# Hubbard X operators, gl(2|1) and the supersymmetric t–J chain

The operators $X^{pq}=|p\rangle\langle q|$ that change the state of one lattice site close under a graded commutator. When double occupancy is excluded, the nine remaining operators span the Lie superalgebra gl(2|1). At $J=2t$ the bond of the t–J chain is $-t$ times the graded permutation of its two sites, plus a constant and a chemical-potential term. The ring Hamiltonian, with the chemical potential removed, then commutes with the whole superalgebra.

## Definitions

The chain has $L$ sites. Its electron operators obey $\{c_{i\sigma},c^\dagger_{j\sigma'}\}=\delta_{ij}\delta_{\sigma\sigma'}$ and $\{c_{i\sigma},c_{j\sigma'}\}=0$. The spin label is $\sigma=\uparrow,\downarrow$, counts as $+1,-1$ when it is a factor, and has the opposite $\bar\sigma$. Spins are measured in units of $\hbar$. The occupation numbers are $n_{i\sigma}=c^\dagger_{i\sigma}c_{i\sigma}$, $n_i=n_{i\uparrow}+n_{i\downarrow}$ and $N=\sum_i n_i$. The spin operators are $S_i^+=c^\dagger_{i\uparrow}c_{i\downarrow}$, $S_i^-=c^\dagger_{i\downarrow}c_{i\uparrow}$ and $S_i^z=(n_{i\uparrow}-n_{i\downarrow})/2$.

A site has four states $p=0,\uparrow,\downarrow,2$, created from the empty site by

$$A_{i0}=1,\qquad A_{i\sigma}=c^\dagger_{i\sigma},\qquad A_{i2}=c^\dagger_{i\uparrow}c^\dagger_{i\downarrow}.$$

The order in $A_{i2}$ fixes the sign of the doubly occupied state, the doublon. The parity of a state is its electron number modulo 2: $\epsilon_0=\epsilon_2=0$ and $\epsilon_\uparrow=\epsilon_\downarrow=1$.

In a many-site system the symbol $|p\rangle\langle q|$ needs a sign convention. The Hubbard operator is defined by

$$X_i^{pq}\,A_{ir}|\chi\rangle=\delta_{qr}\,A_{ip}|\chi\rangle \tag{1}$$

for every state $|\chi\rangle$ in which site $i$ is empty. Its degree is $g_{pq}=\epsilon_p+\epsilon_q$ modulo 2, and it is called even or odd accordingly.

Let $\mathcal H_0$ be the space of states without doublons and $P$ the projector onto it. The t–J bond is the following operator on $\mathcal H_0$, with real parameters $t\neq0$ and $J$:

$$h_{ij}=-t\,T_{ij}+J\,B_{ij}, \tag{2}$$

$$T_{ij}=P\sum_\sigma\left(c^\dagger_{i\sigma}c_{j\sigma}+c^\dagger_{j\sigma}c_{i\sigma}\right)P,\qquad B_{ij}=\mathbf S_i\cdot\mathbf S_j-\tfrac14 n_in_j .$$

The ring Hamiltonian is $H=\sum_{i=1}^L h_{i,i+1}$, with $L\ge3$ and $c_{L+1,\sigma}=c_{1\sigma}$.

The graded permutation $\Pi_{ij}$ leaves the vacuum unchanged and interchanges the site labels $i$ and $j$ in every creation operator. Relabelling preserves the anticommutators, so $\Pi_{ij}$ is unitary, and $\Pi_{ij}^2=1$. Write $|p,q\rangle=A_{ip}A_{jq}|\chi\rangle$, with both sites empty in $|\chi\rangle$. Restoring the order of the two factors after the relabelling gives

$$\Pi_{ij}|p,q\rangle=(-1)^{\epsilon_p\epsilon_q}|q,p\rangle . \tag{3}$$

## Statement

**I. Product and bracket rules.** On one site,

$$X_i^{pq}X_i^{rs}=\delta_{qr}X_i^{ps},\qquad \sum_pX_i^{pp}=1 . \tag{4}$$

Define the graded bracket by $[X,X'\}=XX'-(-1)^{gg'}X'X$ for operators of degrees $g$ and $g'$. It is an anticommutator for two odd operators and a commutator otherwise. Then

$$[X_i^{pq},X_j^{rs}\}=\delta_{ij}\left(\delta_{qr}X_i^{ps}-(-1)^{g_{pq}g_{rs}}\,\delta_{sp}X_i^{rq}\right). \tag{5}$$

**II. The electron operator** is

$$c_{i\sigma}=X_i^{0\sigma}+\sigma X_i^{\bar\sigma2}. \tag{6}$$

**III. The superalgebra.** The nine operators with $p,q\in\{0,\uparrow,\downarrow\}$ span gl(2|1). Five are even, $X^{00}$ and $X^{\sigma\sigma'}$, and four are odd, $X^{0\sigma}$ and $X^{\sigma0}$. The odd ones obey

$$\{X_i^{0\sigma},X_i^{\sigma'0}\}=\delta_{\sigma\sigma'}X_i^{00}+X_i^{\sigma'\sigma},\qquad \{X_i^{0\sigma},X_i^{0\sigma'}\}=0 . \tag{7}$$

In particular $\{X_i^{0\sigma},X_i^{\sigma0}\}=X_i^{00}+X_i^{\sigma\sigma}$.

Here gl(2|1) means the $3\times3$ matrices, with the graded bracket, on a space that has two basis states of one parity and one of the other. Reversing the parity of all three states changes no $g_{pq}$, so gl(2|1) and gl(1|2) name the same algebra.

**IV. The bond.** On $\mathcal H_0$,

$$\Pi_{ij}=\sum_{p,q\in\{0,\uparrow,\downarrow\}}(-1)^{\epsilon_q}X_i^{pq}X_j^{qp}, \tag{8}$$

and for any $t$ and $J$

$$h_{ij}=-t\,\Pi_{ij}+t\,(1-n_i-n_j)+(J-2t)\,B_{ij}. \tag{9}$$

At $J=2t$ the last term drops out:

$$\boxed{\,h_{ij}=-t\,\Pi_{ij}+t\,(1-n_i-n_j)\,} \tag{10}$$

**V. The symmetry.** The permutation $\Pi_{ij}$ commutes with the nine bond charges $G^{pq}=X_i^{pq}+X_j^{pq}$ and with the nine total charges $Q^{pq}=\sum_kX_k^{pq}$. The operator $h_{ij}+\lambda(n_i+n_j)$ commutes with all $G^{pq}$ if and only if $\lambda=t$ and $J=2t$. On the ring at $J=2t$,

$$H=-t\sum_{i=1}^L\Pi_{i,i+1}+tL-2tN,\qquad [H+2tN,\,Q^{pq}]=0 . \tag{11}$$

## First derivation: operator algebra

This route writes the X operators as polynomials in the electron operators and obtains each result by multiplying operators.

### The X operators as polynomials

Drop the site index and let $E=(1-n_\uparrow)(1-n_\downarrow)$ be the projector onto the empty site. It satisfies $c_\sigma E=0$ and $Ec^\dagger_\sigma=0$.

Consider $EA_q^\dagger A_rE$. An annihilator in $A_q^\dagger$ that has no partner in $A_r$ anticommutes to the right and gives zero on $E$. A creator in $A_r$ without a partner anticommutes to the left and gives zero as well. For $q=r$ each pair $c_\sigma c^\dagger_\sigma=1-n_\sigma$ acts as 1 next to $E$. Hence

$$EA_q^\dagger A_rE=\delta_{qr}E . \tag{12}$$

A state with the site empty satisfies $|\chi\rangle=E|\chi\rangle$. By (12), the operator $A_pEA_q^\dagger$ therefore acts as (1) prescribes, and

$$X^{pq}=A_pEA_q^\dagger .$$

A second use of (12) gives the product rule:

$$X^{pq}X^{rs}=A_p\left(EA_q^\dagger A_rE\right)A_s^\dagger=\delta_{qr}X^{ps}.$$

With $(1-n_\sigma)c_\sigma=c_\sigma$ and $c^\dagger_\sigma(1-n_\sigma)=c^\dagger_\sigma$, the polynomials reduce to

$$X^{00}=(1-n_\uparrow)(1-n_\downarrow),\qquad X^{\sigma\sigma}=n_\sigma(1-n_{\bar\sigma}),\qquad X^{22}=n_\uparrow n_\downarrow,$$

$$X^{0\sigma}=(1-n_{\bar\sigma})\,c_\sigma,\qquad X^{\bar\sigma2}=\sigma\,n_{\bar\sigma}c_\sigma,\qquad X^{\sigma\bar\sigma}=c^\dagger_\sigma c_{\bar\sigma},\qquad X^{02}=c_\downarrow c_\uparrow .$$

The others follow from $(X^{pq})^\dagger=X^{qp}$. The factor $\sigma$ comes from $A_2^\dagger=c_\downarrow c_\uparrow=-c_\uparrow c_\downarrow$:

$$X^{\downarrow2}=c^\dagger_\downarrow E\,c_\downarrow c_\uparrow=n_\downarrow c_\uparrow,\qquad X^{\uparrow2}=-c^\dagger_\uparrow E\,c_\uparrow c_\downarrow=-n_\uparrow c_\downarrow .$$

The four diagonal polynomials add to 1, which completes (4). The splitting $c_\sigma=(1-n_{\bar\sigma})c_\sigma+n_{\bar\sigma}c_\sigma$ is (6).

### The bracket

Each monomial in $X^{pq}$ contains an even number of electron operators if $g_{pq}=0$ and an odd number if $g_{pq}=1$. Electron operators on different sites anticommute, so for $i\ne j$

$$X_i^{pq}X_j^{rs}=(-1)^{g_{pq}g_{rs}}X_j^{rs}X_i^{pq}. \tag{13}$$

This is (5) for different sites. For $i=j$, the product rule applied to both orders gives the two terms of (5).

If $p,q,r,s$ all lie in $\{0,\uparrow,\downarrow\}$, no label 2 appears on the right of (5), so these nine operators close. They are linearly independent, because multiplying a linear combination by $X^{pp}$ on the left and $X^{qq}$ on the right isolates the term $X^{pq}$. Their brackets are those of the matrix units of gl(2|1). Finally, $X^{0\sigma}X^{\sigma'0}=\delta_{\sigma\sigma'}X^{00}$, $X^{\sigma'0}X^{0\sigma}=X^{\sigma'\sigma}$ and $X^{0\sigma}X^{0\sigma'}=0$, which gives (7). Statements I to III are proved.

### The bond in X operators

From here on the labels run over $0,\uparrow,\downarrow$. In $c^\dagger_{i\sigma}c_{j\sigma}$, the part $X_j^{\bar\sigma2}$ of the annihilator gives zero on $\mathcal H_0$. The part $X_i^{2\bar\sigma}$ of the creator makes a doublon, which $P$ removes. Thus

$$T_{ij}=\sum_\sigma\left(X_i^{\sigma0}X_j^{0\sigma}+X_j^{\sigma0}X_i^{0\sigma}\right)=\sum_\sigma\left(X_i^{\sigma0}X_j^{0\sigma}-X_i^{0\sigma}X_j^{\sigma0}\right),$$

where the second form uses (13).

On $\mathcal H_0$ the polynomials give $X^{00}=1-n$, $X^{\sigma\sigma}=\tfrac12n+\sigma S^z$, $X^{\uparrow\downarrow}=S^+$ and $X^{\downarrow\uparrow}=S^-$. Therefore

$$\sum_{\sigma\sigma'}X_i^{\sigma\sigma'}X_j^{\sigma'\sigma}=S_i^+S_j^-+S_i^-S_j^++2S_i^zS_j^z+\tfrac12n_in_j=2\,\mathbf S_i\cdot\mathbf S_j+\tfrac12n_in_j . \tag{14}$$

Call the sum on the right of (8) $Y_{ij}$. Its term with two empty labels is $(1-n_i)(1-n_j)$. Its four terms with one empty label make up $T_{ij}$. Its four terms with two spin labels are minus the expression (14). Adding them,

$$Y_{ij}=(1-n_i)(1-n_j)+T_{ij}-2\,\mathbf S_i\cdot\mathbf S_j-\tfrac12n_in_j=1-n_i-n_j+T_{ij}-2B_{ij}.$$

Solving for $T_{ij}$ and inserting it in (2) gives

$$h_{ij}=-t\,Y_{ij}+t\,(1-n_i-n_j)+(J-2t)B_{ij}. \tag{15}$$

### The bilinear is the graded permutation

Multiply $Y_{ij}$ by an X operator on either side, reorder with (13) and contract with (4):

$$Y_{ij}X_i^{rs}=\sum_p(-1)^{\epsilon_r+(\epsilon_p+\epsilon_r)g_{rs}}X_i^{ps}X_j^{rp},$$

$$X_j^{rs}Y_{ij}=\sum_p(-1)^{\epsilon_s+(\epsilon_p+\epsilon_s)g_{rs}}X_i^{ps}X_j^{rp}.$$

Modulo 2 the exponents differ by $g_{rs}+g_{rs}^2$, which is even, so the two products are equal.

Reordering the factors in $Y_{ij}$ produces the sign $(-1)^{\epsilon_p+\epsilon_q}$ and turns $(-1)^{\epsilon_q}$ into $(-1)^{\epsilon_p}$. Renaming the summation labels then shows that $Y_{ij}=Y_{ji}$. Each term of $Y_{ij}$ is even as a whole, so it commutes with the operators of any third site $k$. Together,

$$Y_{ij}X_i^{rs}=X_j^{rs}Y_{ij},\qquad Y_{ij}X_j^{rs}=X_i^{rs}Y_{ij},\qquad Y_{ij}X_k^{rs}=X_k^{rs}Y_{ij}. \tag{16}$$

On the vacuum the term $X_i^{00}X_j^{00}$ gives 1 and the other terms give zero. The space $\mathcal H_0$ is spanned by products of operators $X_k^{\sigma0}$ on distinct sites, applied to the vacuum. Moving $Y_{ij}$ through such a product by (16) interchanges $i$ and $j$ in it. Hence $Y_{ij}=\Pi_{ij}$ on $\mathcal H_0$. This is (8), and (15) becomes (9) and (10).

### The symmetry and its converse

Adding the relations (16) shows that $\Pi_{ij}$ commutes with $G^{rs}$ and with $Q^{rs}$. On the ring each site belongs to two bonds, so $\sum_i(1-n_i-n_{i+1})=L-2N$, and the sum of (10) over bonds gives (11).

For the converse take $G=G^{\uparrow0}$. By (5), $[n_i+n_j,G]=G$. The operator $B_{ij}$ vanishes unless both sites are occupied and leaves them occupied, while $G$ annihilates such states, so $GB_{ij}=0$. Equation (9) then gives

$$[h_{ij}+\lambda(n_i+n_j),\,G]=(\lambda-t)\,G+(J-2t)\,B_{ij}G . \tag{17}$$

Suppose that this vanishes, and multiply it on the right by $X_i^{00}X_j^{00}$. The second term drops out, because $G$ fills one of the two empty sites and leaves the other empty. The first term survives unless $\lambda=t$. For the second term, (14) and (4) give

$$B_{ij}\,G\,X_i^{00}=\tfrac12\left(X_i^{\downarrow0}X_j^{\uparrow\downarrow}-X_i^{\uparrow0}X_j^{\downarrow\downarrow}\right).$$

The two products lead to different states of site $i$ and cannot cancel, so $J=2t$. At these values the operator is $t-t\,\Pi_{ij}$, which commutes with all nine charges. Statement V is proved.

## Second derivation: matrices and the bond spectrum

This route works with basis states. It obtains the algebra from explicit matrices and finds the permutation by comparing eigenvalues. It uses no result of the first derivation.

### Matrices on one site

Order the site states as $0,\uparrow,\downarrow,2$ and let $e^{pq}$ be the matrix with a 1 in row $p$, column $q$ and zeros elsewhere. From $|2\rangle=c^\dagger_\uparrow c^\dagger_\downarrow|0\rangle$ one has $c_\uparrow|2\rangle=|\downarrow\rangle$ and $c_\downarrow|2\rangle=-|\uparrow\rangle$. Together with $c_\sigma|\sigma\rangle=|0\rangle$, this fixes the matrices of the annihilators:

$$C_\uparrow=\begin{pmatrix}0&1&0&0\\0&0&0&0\\0&0&0&1\\0&0&0&0\end{pmatrix},\qquad C_\downarrow=\begin{pmatrix}0&0&1&0\\0&0&0&-1\\0&0&0&0\\0&0&0&0\end{pmatrix}.$$

Reading off the entries gives $C_\sigma=e^{0\sigma}+\sigma e^{\bar\sigma2}$. The parity matrix $Z=\mathrm{diag}(1,-1,-1,1)$ satisfies

$$Z^2=1,\qquad Ze^{pq}=(-1)^{\epsilon_p}e^{pq},\qquad e^{pq}Z=(-1)^{\epsilon_q}e^{pq}. \tag{18}$$

### Matrices on the chain

Take the ordered basis $A_{1p_1}A_{2p_2}\cdots A_{Lp_L}|\mathrm{vac}\rangle$ and let $\nu_j=\sum_{k<j}\epsilon_{p_k}$. To apply (1) on site $j$, move the factor $A_{jq}$ to the front, replace it by $A_{jp}$, and move that back. The two moves give the signs $(-1)^{\epsilon_q\nu_j}$ and $(-1)^{\epsilon_p\nu_j}$. Their product is supplied by one matrix $Z^{g_{pq}}$ on each earlier site:

$$X_j^{pq}=Z^{g_{pq}}\otimes\cdots\otimes Z^{g_{pq}}\otimes e^{pq}\otimes1\otimes\cdots\otimes1, \tag{19}$$

with $e^{pq}$ in slot $j$. An electron operator that passes the earlier sites gives the sign $(-1)^{\nu_j}$, so

$$c_{j\sigma}=Z\otimes\cdots\otimes Z\otimes C_\sigma\otimes1\otimes\cdots\otimes1 .$$

Both matrix units in $C_\sigma$ are odd and carry this same string of $Z$ matrices, which proves (6).

For two operators on the same site, slot $j$ holds $e^{pq}e^{rs}=\delta_{qr}e^{ps}$. When $q=r$ the strings combine correctly, since $g_{pq}+g_{qs}=g_{ps}$ modulo 2. The diagonal units carry no string and add to the identity. This proves (4), and with it (5) for $i=j$.

For $i<j$, compare $X_i^{pq}X_j^{rs}$ with the reversed product. Their factors agree in every slot except slot $i$, which holds $e^{pq}Z^{g_{rs}}$ in the first product and $Z^{g_{rs}}e^{pq}$ in the second. By (18) these differ by $(-1)^{g_{pq}g_{rs}}$, so the graded bracket vanishes and (5) is complete.

Deleting the row and column of the doublon leaves the nine units $e^{pq}$, a basis of all $3\times3$ matrices on a space with one even and two odd states. The map $e^{pq}\mapsto X_j^{pq}$ is one-to-one and preserves products and degrees, so its image is gl(2|1). The identities $e^{0\sigma}e^{\sigma'0}+e^{\sigma'0}e^{0\sigma}=\delta_{\sigma\sigma'}e^{00}+e^{\sigma'\sigma}$ and $e^{0\sigma}e^{0\sigma'}=0$ give (7).

### The nine states of a bond

Use the states $|p,q\rangle=A_{ip}A_{jq}|\chi\rangle$ with $p,q\in\{0,\uparrow,\downarrow\}$ and a fixed doublon-free state $|\chi\rangle$ of the other sites. The two bond factors stand at the front, so the matrices of $h_{ij}$ and $\Pi_{ij}$ do not depend on $|\chi\rangle$. This covers the bond that closes the ring. Both operators conserve $m=n_i+n_j$, and each value of $m$ can be treated separately.

**No electron.** Hopping and exchange both give zero on $|0,0\rangle$, and $\Pi_{ij}=1$.

**One electron.** The exchange term gives zero. The hopping term interchanges $|\sigma,0\rangle$ and $|0,\sigma\rangle$ with a plus sign, and by (3) so does $\Pi_{ij}$. The sum and the difference of the two states have $\Pi_{ij}=\pm1$ and energy $\mp t$.

**Two electrons.** A hop is either forbidden by the Pauli principle or makes a doublon, so $T_{ij}=0$. The product $\mathbf S_i\cdot\mathbf S_j$ is $-\tfrac34$ in the singlet and $\tfrac14$ in the triplet, so $B_{ij}$ is $-1$ and $0$ respectively. By (3), $\Pi_{ij}|\sigma,\sigma'\rangle=-|\sigma',\sigma\rangle$. The singlet, which is antisymmetric in the spin labels, has $\Pi_{ij}=+1$, and the triplet has $\Pi_{ij}=-1$.

| States, not normalised | Number | $m$ | $\Pi_{ij}$ | $h_{ij}$ |
|---|---|---|---|---|
| $\lvert0,0\rangle$ | 1 | 0 | $+1$ | $0$ |
| $\lvert\sigma,0\rangle+\lvert0,\sigma\rangle$ | 2 | 1 | $+1$ | $-t$ |
| $\lvert\sigma,0\rangle-\lvert0,\sigma\rangle$ | 2 | 1 | $-1$ | $t$ |
| singlet $\lvert\uparrow,\downarrow\rangle-\lvert\downarrow,\uparrow\rangle$ | 1 | 2 | $+1$ | $-J$ |
| triplet | 3 | 2 | $-1$ | $0$ |

### Matching the spectra

The three operators $h_{ij}$, $\Pi_{ij}$ and $m$ are diagonal in this basis. An identity $h_{ij}=a\,\Pi_{ij}+b+d\,m$ therefore holds if and only if it holds in each row of the table:

$$a+b=0,\qquad a+b+d=-t,\qquad -a+b+d=t,$$

$$a+b+2d=-J,\qquad -a+b+2d=0 .$$

The first three equations give $d=-t$, $a=-t$ and $b=t$. The triplet equation then reads $t+t-2t=0$ and is satisfied. The singlet equation reads $-2t=-J$. The identity thus holds at $J=2t$, where it is (10), and at no other $J$.

For general $J$, the difference $h_{ij}+t\,\Pi_{ij}-t(1-m)$ is zero on eight states and $2t-J$ on the singlet. The operator $(J-2t)B_{ij}$ has the same values on the same states, which proves (9).

To obtain (8), apply one of its terms to a basis state. The operator $X_j^{qp}$ first passes $A_{ir}$, so

$$X_i^{pq}X_j^{qp}|r,s\rangle=(-1)^{(\epsilon_p+\epsilon_q)\epsilon_r}\,\delta_{qr}\delta_{ps}\,|s,r\rangle .$$

After multiplication by $(-1)^{\epsilon_q}$ and summation, the term with $q=r$ and $p=s$ remains. Its exponent is $\epsilon_r+\epsilon_r^2+\epsilon_r\epsilon_s$, which equals $\epsilon_r\epsilon_s$ modulo 2. This reproduces (3).

### The symmetry and its converse

Definition (1) has the same form on every site. Conjugation by the relabelling $\Pi_{ij}$ therefore turns $X_i^{pq}$ into $X_j^{pq}$ and back, and leaves the operators of other sites unchanged. It merely reorders the terms of $G^{pq}$ and $Q^{pq}$, so it commutes with both. Summing (10) over the $L$ bonds counts each $n_i$ twice and gives (11).

For the converse, follow the empty bond under two charges:

$$G^{\sigma0}|0,0\rangle=|\sigma,0\rangle+|0,\sigma\rangle,$$

$$G^{\uparrow0}\left(|\downarrow,0\rangle+|0,\downarrow\rangle\right)=|\uparrow,\downarrow\rangle-|\downarrow,\uparrow\rangle .$$

The minus sign arises when $X_j^{\uparrow0}$ passes the electron on site $i$. The charges thus connect the first, second and fourth rows of the table, which are the four states with $\Pi_{ij}=+1$.

An operator that commutes with a charge has the same eigenvalue on an eigenvector and on its nonzero image. For $h_{ij}+\lambda m$ this requires

$$0=\lambda-t=2\lambda-J,$$

so $\lambda=t$ and $J=2t$. At these values $h_{ij}+tm=t-t\,\Pi_{ij}$, which is $0$ on the four states with $\Pi_{ij}=+1$ and $2t$ on the five with $\Pi_{ij}=-1$. Statements I to V are proved a second time.

How does the bond spectrum single out $J=2t$? The plot shows the eigenvalues of $h_{ij}+\lambda m$ against $J/t$ at fixed $\lambda=t$, with degeneracies in parentheses: the empty bond and the two one-electron sums stay at $0$, and the two differences and the triplet stay at $2t$. Only the singlet, at $2t-J$, depends on the exchange, and at $J=2t$ it crosses the lower level, so that the four states connected by the charges become degenerate.

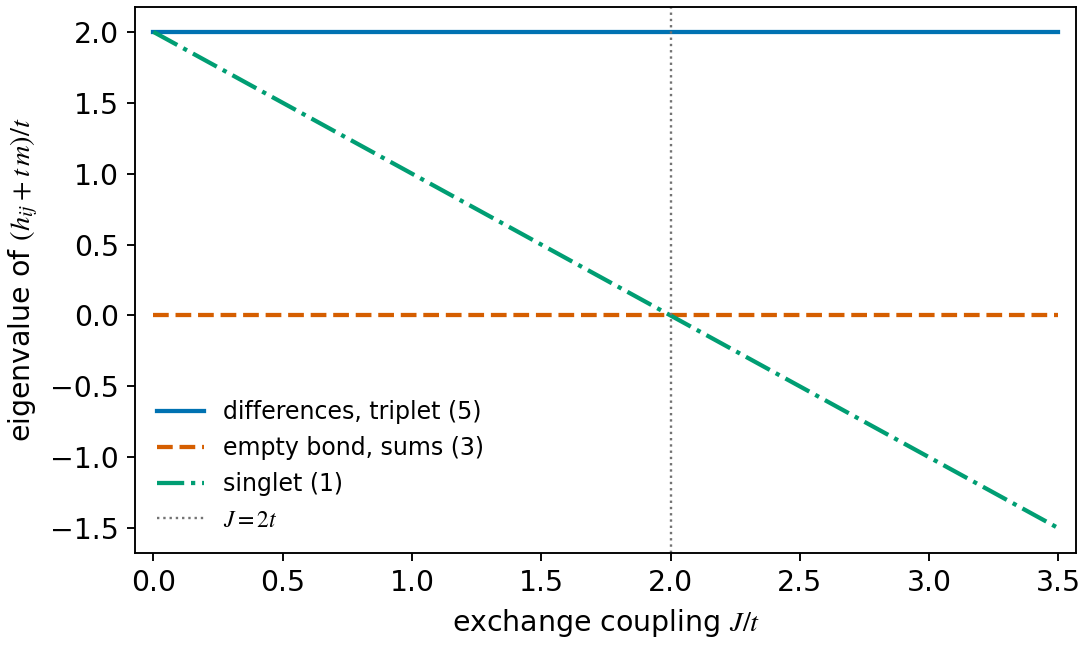

## Consequences for the chain at J = 2t

### Partner states

Summing (5) over sites shows that the $Q^{pq}$ obey the same gl(2|1) brackets as the operators of one site. Since $[N,Q^{0\sigma}]=-Q^{0\sigma}$, equation (11) gives

$$[H,Q^{0\sigma}]=2t\,Q^{0\sigma},\qquad [H,Q^{\sigma0}]=-2t\,Q^{\sigma0}.$$

The odd charges therefore commute with $H-\mu N$ at the chemical potential $\mu=-2t$. With $N_\sigma=\sum_i n_{i\sigma}$, equation (7) gives

$$\{Q^{0\sigma},Q^{\sigma0}\}=Q^{00}+Q^{\sigma\sigma}=L-N_{\bar\sigma}.$$

Let $\psi$ be a normalised eigenstate of energy $\mathcal E$ with definite $N_\uparrow$ and $N_\downarrow$. Then $\|Q^{0\sigma}\psi\|^2+\|Q^{\sigma0}\psi\|^2=L-N_{\bar\sigma}$. If $N_{\bar\sigma}<L$, at least one of the two images is nonzero. The state then has a partner with $N-1$ electrons at energy $\mathcal E+2t$, or one with $N+1$ electrons at energy $\mathcal E-2t$.

### The ring of three sites

For $L=3$, equation (11) reads $H=-t\,\Gamma+t(3-2N)$ with $\Gamma=\Pi_{12}+\Pi_{23}+\Pi_{31}$. Let $R=\Pi_{12}\Pi_{23}$ be a cyclic permutation. The multiplication rules for permutations of three objects give $\Gamma^2=3(1+R+R^2)$ and $\Gamma R=\Gamma$. Hence $\Gamma^3=9\Gamma$, and the eigenvalues of $\Gamma$ lie among $3$, $0$ and $-3$.

The value $3$ requires all three $\Pi_{ij}$ to equal $+1$. Summing over permutations gives one such state for each set of site labels, unless a spin label is repeated, in which case the sum vanishes by (3). The allowed sets are $000$, $00\sigma$ and $0{\uparrow}{\downarrow}$.

The value $-3$ requires all three $\Pi_{ij}$ to equal $-1$. The alternating sum gives one such state for each set in which the label $0$ is not repeated. There are three such sets with two electrons and four with three electrons. The remaining states among the $\binom3N2^N$ of each sector have $\Gamma=0$. The energies follow, with degeneracies in parentheses.

| $N$ | $\Gamma=3$ | $\Gamma=0$ | $\Gamma=-3$ |
|---|---|---|---|
| 0 | $0$ (1) | none | none |
| 1 | $-2t$ (2) | $t$ (4) | none |
| 2 | $-4t$ (1) | $-t$ (8) | $2t$ (3) |
| 3 | none | $-3t$ (4) | $0$ (4) |

Down each column the energy changes by $-2t$ per electron, as the commutators with $Q^{\sigma0}$ require. For an assumed model hopping $t$ = 0.3 eV, the supersymmetric coupling is $J$ = 0.60 eV. The lowest one-electron level then lies at −0.60 eV and the lowest two-electron level at −1.2 eV.

## What each route assumes

**Premises of both routes.** The electrons obey the canonical anticommutation relations and have one spin-½ orbital per site. The grading is the parity of the electron number. The factor $\sigma$ in (6) belongs to the convention $A_2=c^\dagger_\uparrow c^\dagger_\downarrow$; the opposite order reverses the sign of that term and leaves the doublon-free results unchanged. Statements I and II hold on the full Fock space, and IV and V on $\mathcal H_0$. The exclusion of doublons is part of the definition of the model, and $t$ and $J$ are independent parameters, so no expansion in a small quantity enters.

Both routes use the density term $-\tfrac14Jn_in_j$ in (2). Without it the triplet and singlet energies would be $J/4$ and $-3J/4$. The matching conditions would then demand both $J=0$ and $3J/4=2t$, which is impossible for $t\neq0$.

The geometry enters in the sum over bonds. Equation (11) uses equal couplings on all bonds and the fact that each site of a ring has two neighbours. On an open chain the end sites belong to one bond each, and (10) sums to

$$H_{\rm open}=-t\sum_{i=1}^{L-1}\Pi_{i,i+1}+t(L-1)-2tN+t(n_1+n_L).$$

The operator that commutes with all $Q^{pq}$ is then $H_{\rm open}+2tN-t(n_1+n_L)$.

**The first route** takes the bilinear $Y_{ij}$ as a candidate and verifies its properties. It needs the polynomial form of the X operators, the product rule and the sign rule (13). It needs no ordering of the sites and no eigenvector. The vacuum enters in the identification of $Y_{ij}$ with $\Pi_{ij}$, through the fact that the operators $X_k^{\sigma0}$ generate $\mathcal H_0$ from it. The proof of (16) does not use the number of labels, so it also holds when the sum runs over all four site states. The restriction to three states and to spin ½ enters where $Y_{ij}$ is expressed through hopping, spin and density, in $X^{00}=1-n$ and in (14).

**The second route** takes an ordered basis and the trial form $a\,\Pi_{ij}+b+d\,m$. The ordering fixes the strings in (19), but it does not appear in the relations derived from them. The bond calculation rests on the conservation of $m$ and on the addition of two spins ½, which give a common eigenbasis of $h_{ij}$ and $\Pi_{ij}$ with five kinds of state. It does not use the bracket (5). Of the five matching conditions, three fix the coefficients, one is met because of the density term, and the last is $J=2t$.